## Saturation void volume and critical reservoir size

### Problem

An Al line lies in a dielectric and ends at a W plug on each side. No current flows. The line is free of stress and of voids at $T_0$; it is cooled to $T_1$ and held there while its stress relaxes by atomic transport. An open circuit requires a void over one plug that empties the whole cross-section along a length $\ell_c$.

| Quantity | Value | Source |
|---|---|---|
| Width $w$ | 1 µm | given |
| Length $L$ | 200 µm | given |
| Thickness $h$ | 0.5 µm | given |
| Critical void length $\ell_c$ | 1 µm | given |
| Stress-free temperature $T_0$ | 673 K | given |
| Holding temperature $T_1$ | 473 K | given |
| Linear expansion of Al, $\alpha_m$ | 23.1 ppm/K | Kaye and Laby Online, at 293 K |
| Elastic constant $C_{11}$ of Al | 106.75 GPa | listed by Blaschke, room temperature |
| Elastic constant $C_{12}$ of Al | 60.41 GPa | listed by Blaschke, room temperature |
| Linear expansion of the surroundings, $\alpha_s$ | 3 ppm/K | assumed |
| Cavity stiffness $K_c$, compliant case | 30 GPa | assumed |
| Cavity stiffness $K_c$, stiff case | 120 GPa | assumed |

The cavity is the space in the surroundings that holds the line. Its stiffness is defined as follows: a uniform inward pull $\sigma$ on the cavity wall reduces the cavity volume $V$ by $\sigma V/K_c$.

Find

1. the total void volume after complete relaxation;
2. the smallest plate area, and the smallest length of this line, that can supply the critical void;
3. the initial tension, and the tension at which the total void volume reaches the critical value, for both stiffnesses.

### Premises

The dielectric and the plugs form one linear elastic body with a single expansion coefficient $\alpha_s$ and traction-free outer surfaces. No Al enters or leaves the cavity. All material coefficients are taken as constant between $T_0$ and $T_1$. The stress in the metal is a uniform hydrostatic tension $\sigma\ge 0$, and the local disturbance of this stress around a void is left out. Complete relaxation means $\sigma=0$. The symbols $\Delta T=T_0-T_1$ and $\Delta\alpha=\alpha_m-\alpha_s$ are both positive here, and $V=whL$ is the metal volume at $T_0$.

### Solution

**1. Void volume after complete relaxation.** At $\sigma=0$ the metal exerts no traction on the cavity wall. The surroundings then contract freely, and every length in them, including each dimension of the cavity, shrinks by the factor $1-\alpha_s\Delta T$. The metal is also free of stress and keeps its number of atoms, so its volume scales by $(1-\alpha_m\Delta T)^3$. The void volume is the cavity volume minus the metal volume:

$$
V_{\text{void}}=V\left[(1-\alpha_s\Delta T)^3-(1-\alpha_m\Delta T)^3\right].
$$

With $s=\alpha_s\Delta T$ and $m=\alpha_m\Delta T$, the bracket factorises:

$$
(1-s)^3-(1-m)^3=(m-s)\left[(1-s)^2+(1-s)(1-m)+(1-m)^2\right].
$$

To first order in the thermal strains the whole product equals $3(m-s)$, which gives the saturation volume

$$
V_s=3\,\Delta\alpha\,\Delta T\,V .
$$

No elastic constant enters. For $0<s<m<1$ the last bracket is less than 3, so $V_s$ is an upper bound on the full expression.

The data give $\Delta T$ = 200 K and $3\Delta\alpha\Delta T$ = 1.21 %. The metal volume is

$V$ = 1 µm × 0.5 µm × 200 µm = 100 µm³,

and therefore

**$V_s$ = 1.21 µm³.**

The full expression gives 1.20 µm³, which is lower by 0.52 %.

**2. Critical reservoir.** Before relaxation is complete, the tension $\sigma$ changes the balance in two ways. It enlarges the metal by $\sigma V/B$, where $B$ is the bulk modulus, and it shrinks the cavity by $\sigma V/K_c$. To first order,

$$
V_{\text{void}}(\sigma)=V\left[3\,\Delta\alpha\,\Delta T-\sigma\left(\frac1B+\frac1{K_c}\right)\right].
$$

Both $B$ and $K_c$ are positive, so $V_{\text{void}}\le V_s$ for every $\sigma\ge0$. A void of volume $V_c$ thus requires $V_s\ge V_c$. For a plate of thickness $h$ and area $A$, the metal volume is $V=hA$, and the condition becomes

$$
A\ge A_c=\frac{V_c}{3h\,\Delta\alpha\,\Delta T}.
$$

Below $A_c$ thermal mismatch alone cannot produce the critical void. Above $A_c$ the volume suffices if relaxation is complete and all of it collects in one void; several voids share the same total.

The critical void has the volume

$V_c=wh\ell_c$ = 1 µm × 0.5 µm × 1 µm = 0.500 µm³.

The critical area follows as

**$A_c$ = 82.9 µm²,**

which is a square plate with sides of 9.11 µm. For the line, $A=wL$, and the critical length is

$$
L_c=\frac{A_c}{w}=\frac{\ell_c}{3\,\Delta\alpha\,\Delta T}.
$$

Numerically, **$L_c$ = 82.9 µm**. The line of 200 µm is longer than this, so its reservoir can supply the critical void.

**3. Tension during relaxation.** Under hydrostatic stress a cubic crystal has the same normal strain $\varepsilon$ along all three axes. Hence $\sigma=(C_{11}+2C_{12})\varepsilon$, while the volume strain is $3\varepsilon$. The bulk modulus is

$$
B=\frac{\sigma}{3\varepsilon}=\frac{C_{11}+2C_{12}}{3},
$$

or 75.9 GPa. This value holds for every grain orientation, because the strain is isotropic.

Before any void exists, $V_{\text{void}}=0$. The initial tension is therefore

$$
\sigma_0=\frac{3\,\Delta\alpha\,\Delta T}{1/B+1/K_c}.
$$

Substitution into the volume balance gives

$$
V_{\text{void}}(\sigma)=V_s\left(1-\frac{\sigma}{\sigma_0}\right).
$$

Setting $V_{\text{void}}=V_c$ yields the tension at which the total void volume reaches the critical value:

$$
\sigma_c=\sigma_0\left(1-\frac{V_c}{V_s}\right)=\sigma_0\left(1-\frac{L_c}{L}\right).
$$

| $K_c$ (GPa) | $\sigma_0$ (MPa) | $\sigma_c$ (MPa) | $V_s$ (µm³) |
|---|---|---|---|
| 30 | 259 | 152 | 1.21 |
| 120 | 561 | 328 | 1.21 |

The stiffer surroundings raise the initial tension but leave the saturation volume unchanged. In both cases the critical volume is reached once the same fraction of the initial tension, $V_c/V_s$ = 41.5 %, has relaxed.

The total void volume $V_{\text{void}}$ is the horizontal variable in the plot of the tension $\sigma$ for $K_c$ = 30 GPa and 120 GPa, with the metal volume fixed at 100 µm³ and the cooling at 200 K. The two lines start at different initial tensions and fall towards zero at the same saturation volume $V_s$. They cross the vertical line at $V_c$ at the two values of $\sigma_c$.

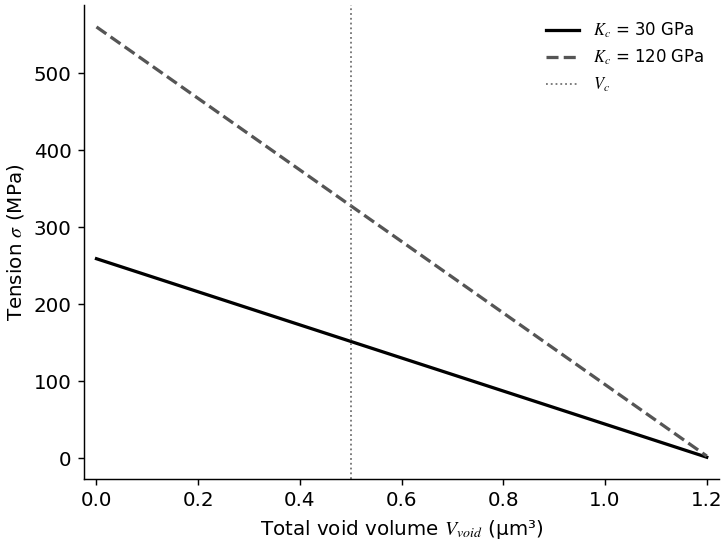

### Consequence for the layout

Suppose the line is divided into equal, separately confined segments that exchange no Al. Two segments of 100 µm each still exceed $L_c$. Three segments of 66.7 µm each fall below it, so none of them can form the critical void under the stated premises. The total void volume summed over the segments remains $V_s$, since the total metal volume is unchanged; the division limits the share available to any one void.

These numerical results belong to the model with the assumed $\alpha_s$ and, for the tensions, the assumed $K_c$.